# The area under the conductivity curve, and the electron density it gives

Dear Ines,

The real part of the electron conductivity, integrated over all angular frequencies, gives the electron density:

$$\int_0^\infty \mathrm{Re}\,\sigma(\omega)\,d\omega=\frac{\pi n e^2}{2m}.$$

At given density $n$, neither the shape of the isotropic speed distribution $f_0(v)$ nor the speed dependence of the collision frequency $\nu(v)$ enters. The eight problems below build this sum rule and then turn it into a density estimate for a model hydrogen plasma at 100 Pa.

These conventions and premises hold throughout:

- Units are SI. The electron has charge $-e$ with $e>0$, and mass $m$.
- Oscillating quantities are written as $E(t)=\mathrm{Re}[\hat E e^{j\omega t}]$, with $\omega$ in radians per second.
- The plasma is uniform, has no static magnetic field, and its current is carried by electrons.
- The distribution is normalised by $4\pi\int_0^\infty v^2 f_0\,dv=n$. Your probe field is weak and a separate source sustains the plasma, so $f_0$ stays fixed while $\omega$ is swept.
- Collisions remove the directed part of the distribution at a rate $\nu(v)$, which is positive for $v>0$ and does not depend on $\omega$.
- $f_0$ is smooth, $v^3f_0$ vanishes for $v\to0$ and $v\to\infty$, and $\int_0^\infty v^3|f_0'|\,dv$ is finite.

## Problem 1: From the kinetic equation to the conductivity

A weak field $\hat E$ acts along $z$. Find the directed part of the electron distribution to first order in $\hat E$, and from it the conductivity $\sigma(\omega)=\hat J/\hat E$.

**Solution.** Let $\theta$ be the angle between the velocity and the $z$ axis, and write

$$f=f_0(v)+\mathrm{Re}\left[f_1(v)e^{j\omega t}\right]\cos\theta .$$

The field accelerates an electron by $-eE/m$. To first order, the Boltzmann equation for the amplitudes is therefore

$$j\omega f_1\cos\theta-\frac{e\hat E}{m}\frac{\partial f_0}{\partial v_z}=-\nu(v) f_1\cos\theta .$$

Because $f_0$ depends on the speed alone, $\partial f_0/\partial v_z=f_0'(v)\cos\theta$. The factor $\cos\theta$ cancels, which leaves

$$f_1=\frac{e\hat E}{m}\,\frac{f_0'(v)}{\nu(v)+j\omega}.$$

The current density is $-e$ times the integral of $v_z=v\cos\theta$ over the distribution. The isotropic part contributes nothing. The directed part brings the angular integral $2\pi\int_0^\pi\cos^2\theta\sin\theta\,d\theta=4\pi/3$, so

$$\sigma(\omega)=-\frac{4\pi e^2}{3m}\int_0^\infty\frac{v^3f_0'(v)}{\nu(v)+j\omega}\,dv .$$

The power absorbed per unit volume, averaged over a period, is $\tfrac12\mathrm{Re}\,\sigma\,|\hat E|^2$. An absorption measurement at known field amplitude thus gives $\mathrm{Re}\,\sigma$, the quantity that the sum rule needs.

## Problem 2: How much each speed counts

Rewrite $\sigma$ as a weighted sum over speeds, and show that the weights add up to one for every admissible $f_0$. Then find the weights for the two shapes $f_0\propto e^{-v^2/u^2}$ (Maxwell) and $f_0\propto e^{-v^4/u^4}$ (Druyvesteyn), where $u$ is a speed scale.

**Solution.** Define

$$g(v)=-\frac{4\pi}{3n}\,v^3f_0'(v),\qquad \sigma(\omega)=\frac{ne^2}{m}\int_0^\infty\frac{g(v)}{\nu(v)+j\omega}\,dv .$$

Integration by parts gives

$$\int_0^\infty g\,dv=-\frac{4\pi}{3n}\Big[v^3f_0\Big]_0^\infty+\frac{4\pi}{n}\int_0^\infty v^2f_0\,dv=0+1 .$$

The boundary term vanishes by premise, and the remaining integral is the normalisation of $f_0$. If $f_0$ falls monotonically, $g$ is also nonnegative, and so it is a probability density in speed.

For the two shapes, put $x=v/u$ and $h(x)=u\,g(ux)$. The normalised distributions are

$$f_0^{M}=\frac{n\,e^{-x^2}}{\pi^{3/2}u^3},\qquad f_0^{D}=\frac{n\,e^{-x^4}}{\pi\,\Gamma(3/4)\,u^3},$$

and differentiation, with $\Gamma(7/4)=\tfrac34\Gamma(3/4)$, yields

$$h_M=\frac{8x^4e^{-x^2}}{3\sqrt\pi},\qquad h_D=\frac{4x^6e^{-x^4}}{\Gamma(7/4)} .$$

Each integrates to one over $x$ from 0 to $\infty$.

If $\nu$ does not depend on speed, the denominator leaves the integral and $\sigma=ne^2/[m(\nu+j\omega)]$. This is the Drude form, whatever the shape of $f_0$.

## Problem 3: One group of speeds

Electrons near a given speed contribute to $\mathrm{Re}\,\sigma$ in proportion to $\nu/(\nu^2+\omega^2)$. Find the area under this curve up to a band edge $\Omega$, and the area under the whole curve.

**Solution.** The derivative of $\arctan(\omega/\nu)$ with respect to $\omega$ is $\nu/(\nu^2+\omega^2)$. Hence

$$\int_0^\Omega\frac{\nu}{\nu^2+\omega^2}\,d\omega=\arctan\frac{\Omega}{\nu},\qquad \int_0^\infty\frac{\nu}{\nu^2+\omega^2}\,d\omega=\frac{\pi}{2}.$$

The curve starts at height $1/\nu$ and drops to half that height at $\omega=\nu$. A larger collision frequency lowers the curve and widens it by the same factor, so the total area stays at $\pi/2$. Since $\arctan 1=\pi/4$, half of the area lies below $\omega=\nu$.

## Problem 4: The sum rule

Combine the last two problems to obtain the area under $\mathrm{Re}\,\sigma$. State where each premise enters, and give the form that applies when your horizontal axis is the frequency $f=\omega/2\pi$ in hertz.

**Solution.** The real part of the weighted sum is

$$\mathrm{Re}\,\sigma(\omega)=\frac{ne^2}{m}\int_0^\infty g(v)\,\frac{\nu(v)}{\nu(v)^2+\omega^2}\,dv .$$

Integrate over $\omega$ and exchange the order of the two integrals. Fubini's theorem permits the exchange if the double integral of the absolute value is finite. Here that integral equals $(\pi/2)\int_0^\infty|g|\,dv$, which is finite by premise. Therefore

$$\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{ne^2}{m}\int_0^\infty g(v)\,\frac{\pi}{2}\,dv=\frac{\pi ne^2}{2m}.$$

The premises enter this derivation as follows:

1. The weight $g$ stays constant during the frequency integration because $f_0$ is fixed.
2. Each speed contributes $\pi/2$ because $\nu(v)$ is positive and independent of $\omega$.
3. The weights add up to one because $f_0$ is normalised to $n$ and the boundary term vanishes.
4. The two integrals may be exchanged because $\int_0^\infty v^3|f_0'|\,dv$ is finite.

Monotonic decrease of $f_0$ is not among these requirements.

With $d\omega=2\pi\,df$, the same area on a hertz axis is

$$\int_0^\infty\mathrm{Re}\,\sigma\,df=\frac{ne^2}{4m}.$$

## Problem 5: What moves and what stays

Let the electrons have a constant mean free path $\lambda$, so that $\nu=v/\lambda$. For the Maxwell and Druyvesteyn shapes with the same $n$, $u$ and $\lambda$, compare the conductivity at zero frequency and the area under $\mathrm{Re}\,\sigma$.

**Solution.** With $x=v/u$ and the scaled frequency $s=\omega\lambda/u$,

$$\sigma=\frac{ne^2\lambda}{mu}\,S(s),\qquad S(s)=\int_0^\infty\frac{h(x)}{x+js}\,dx .$$

At $s=0$ the integrals are

$$S_M(0)=\frac{8}{3\sqrt\pi}\int_0^\infty x^3e^{-x^2}dx=\frac{4}{3\sqrt\pi},$$

$$S_D(0)=\frac{4}{\Gamma(7/4)}\int_0^\infty x^5e^{-x^4}dx=\frac{\sqrt\pi}{2\,\Gamma(7/4)} .$$

For the area, integrate numerically over speed first and over frequency second. This is the order in which a measured curve would be summed, and it does not use the exchange made in Problem 4.

| Shape | $S(0)$ | $\int_0^\infty\mathrm{Re}\,S\,ds$ |
|---|---|---|
| Maxwell | 0.7523 | 1.5708 |
| Druyvesteyn | 0.9643 | 1.5708 |

The sum rule demands $\pi/2$, which is 1.5708. The zero-frequency conductivity is larger for the Druyvesteyn shape, while the two areas agree. The shape of $f_0$ thus moves absorption along the frequency axis without changing its total.

The Druyvesteyn shape absorbs more than the Maxwell shape at low frequency and less at high frequency, as the plot of $\mathrm{Re}\,S$ against $s$ shows for the same $n$, $u$ and $\lambda$. The curves cross once, and over the whole frequency axis the Druyvesteyn surplus before the crossing equals its deficit after it.

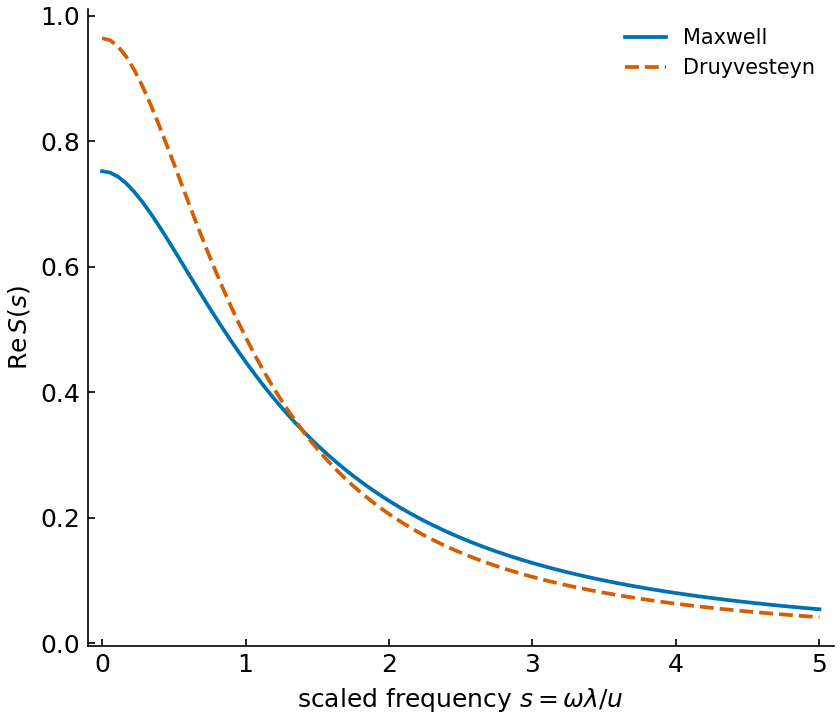

## Problem 6: Why collisions drop out

Apply a very short field pulse, $E(t)=P\,\delta(t)$, with $P$ small enough for linear response. Find the current that follows, and relate its initial value to the sum rule.

**Solution.** The pulse changes every electron's velocity by $-eP/m$ along $z$. The distribution just after it is the old one, shifted. To first order,

$$f(\mathbf v,0^+)=f_0+\frac{eP}{m}f_0'(v)\cos\theta .$$

The directed part then decays at each speed as $e^{-\nu(v)t}$. The current integral of Problem 1 gives

$$J(t)=P\,K(t),\qquad K(t)=\frac{ne^2}{m}\int_0^\infty g(v)\,e^{-\nu(v)t}\,dv .$$

The response to an oscillating field is the transform of this kernel. Since

$$\int_0^\infty e^{-\nu t}e^{-j\omega t}\,dt=\frac{1}{\nu+j\omega},$$

the transform of $K$ reproduces the $\sigma(\omega)$ of Problem 2.

At $t=0^+$ the exponential equals one for every speed, and so $K(0^+)=ne^2/m$. The sum rule can now be written as

$$\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{\pi}{2}\,K(0^+).$$

The area measures the current immediately after the kick. At that moment no directed momentum has yet been lost to collisions, and all $n$ electrons have gained the same velocity. This is why $\nu(v)$ and the shape of $f_0$ are both absent from the result.

## Problem 7: A sweep that ends at a finite frequency

Your sweep stops at $\Omega$, and you obtain the partial area $A=\int_0^\Omega\mathrm{Re}\,\sigma\,d\omega$. Suppose that $f_0$ falls monotonically and that $\nu_1\le\nu(v)\le\nu_2$. Find bounds on $n$, and compare them with the bounds that the zero-frequency conductivity alone would give.

**Solution.** Problems 2 and 3 give

$$A=\frac{ne^2}{m}\int_0^\infty g(v)\arctan\frac{\Omega}{\nu(v)}\,dv .$$

Here $g$ is a probability density, so the integral is an average of the arctangent. It lies between the smallest and largest possible values of the arctangent, and therefore

$$n_-=\frac{mA}{e^2\arctan(\Omega/\nu_1)}\;\le\; n\;\le\;\frac{mA}{e^2\arctan(\Omega/\nu_2)}=n_+ .$$

At zero frequency, $\sigma(0)=(ne^2/m)\int_0^\infty (g/\nu)\,dv$. The same argument gives

$$\frac{m\nu_1\sigma(0)}{e^2}\le n\le\frac{m\nu_2\sigma(0)}{e^2},$$

and the ratio of these bounds is $\nu_2/\nu_1$.

To compare the two brackets, use

$$\frac{\arctan y}{y}=\int_0^1\frac{dq}{1+q^2y^2},$$

which decreases as $y$ grows. With $y_1=\Omega/\nu_1$ and $y_2=\Omega/\nu_2$, where $\nu_1<\nu_2$ and hence $y_1>y_2$, it follows that

$$\frac{n_+}{n_-}=\frac{\arctan y_1}{\arctan y_2}<\frac{y_1}{y_2}=\frac{\nu_2}{\nu_1}.$$

For every $\Omega>0$ the partial area therefore confines the density more tightly than the zero-frequency value does. As $\Omega\to\infty$ both arctangents tend to $\pi/2$, the ratio $n_+/n_-$ tends to one, and the sum rule returns.

## Problem 8: Hydrogen at 100 Pa

Take molecular hydrogen at 100 Pa and a gas temperature of 400 K. The model assumes a momentum-loss rate coefficient of 1.5 × 10⁻¹³ $\mathrm{m^3\,s^{-1}}$, which sets a central collision frequency $\nu_0$. It also assumes that $\nu(v)$ stays within 10 percent of $\nu_0$. A made-up sweep from zero to 2 × 10⁹ Hz gives the partial area $A=$ 4 × 10⁸ $\mathrm{S\,m^{-1}\,s^{-1}}$, measured on the $\omega$ axis. Find the electron density and the full area, and test the result on a definite $\nu(v)$ with both shapes of $f_0$.

**Solution.** The ideal gas law gives the molecular density $N=p/(k_BT)=$ 1.81 × 10²² $\mathrm{m^{-3}}$. Multiplication by the assumed rate coefficient gives $\nu_0=$ 2.72 × 10⁹ $\mathrm{s^{-1}}$. The limits of the collision frequency are then $\nu_1=$ 2.44 × 10⁹ $\mathrm{s^{-1}}$ and $\nu_2=$ 2.99 × 10⁹ $\mathrm{s^{-1}}$.

The band edge is $\Omega=2\pi f_{\max}=$ 1.26 × 10¹⁰ $\mathrm{s^{-1}}$, so $\Omega/\nu_0=$ 4.63. For a monotonically falling $f_0$, Problem 7 gives

- $n_-=$ 1.03 × 10¹⁶ $\mathrm{m^{-3}}$,
- $n_+=$ 1.06 × 10¹⁶ $\mathrm{m^{-3}}$.

The ratio $n_+/n_-$ is 1.031, whereas the zero-frequency conductivity would leave a ratio of $\nu_2/\nu_1=$ 1.222.

Insertion of the density bounds into the sum rule gives the full area. It lies between 4.56 × 10⁸ and 4.70 × 10⁸ $\mathrm{S\,m^{-1}\,s^{-1}}$. Between 12.2 and 14.9 percent of it lies above the end of your sweep.

For the test, assume the definite form

$$\nu(v)=\nu_0\left[1+\delta\,\frac{v^2-u^2}{v^2+u^2}\right],$$

where $\delta$ is the assumed spread of 10 percent. This function rises from $\nu_1$ at low speed towards $\nu_2$ at high speed. Both shapes use the same $u$, so they share the same $\nu(v)$. The share of the area inside the band is

$$B=\frac{2}{\pi}\int_0^\infty h(x)\arctan\frac{\Omega}{\nu(ux)}\,dx ,$$

and the density follows from the reading as $n=(2/\pi)\,mA/(e^2B)$. The last column integrates $\mathrm{Re}\,\sigma$ numerically over speed and then over all frequencies.

| Shape | $\sigma(0)\,m\nu_0/(ne^2)$ | $B$ | $n$ in $\mathrm{m^{-3}}$ | full area in units of $ne^2/m$ |
|---|---|---|---|---|
| Maxwell | 0.9705 | 0.8604 | 1.050 × 10¹⁶ | 1.5708 |
| Druyvesteyn | 0.9943 | 0.8637 | 1.046 × 10¹⁶ | 1.5708 |

Both densities lie inside the bracket from $n_-$ to $n_+$, and both full areas reproduce $\pi/2$. Within this model, your reading fixes the electron density between 1.03 × 10¹⁶ and 1.06 × 10¹⁶ $\mathrm{m^{-3}}$, without knowledge of the electron temperature or of which falling shape $f_0$ has.

Yours,
Martin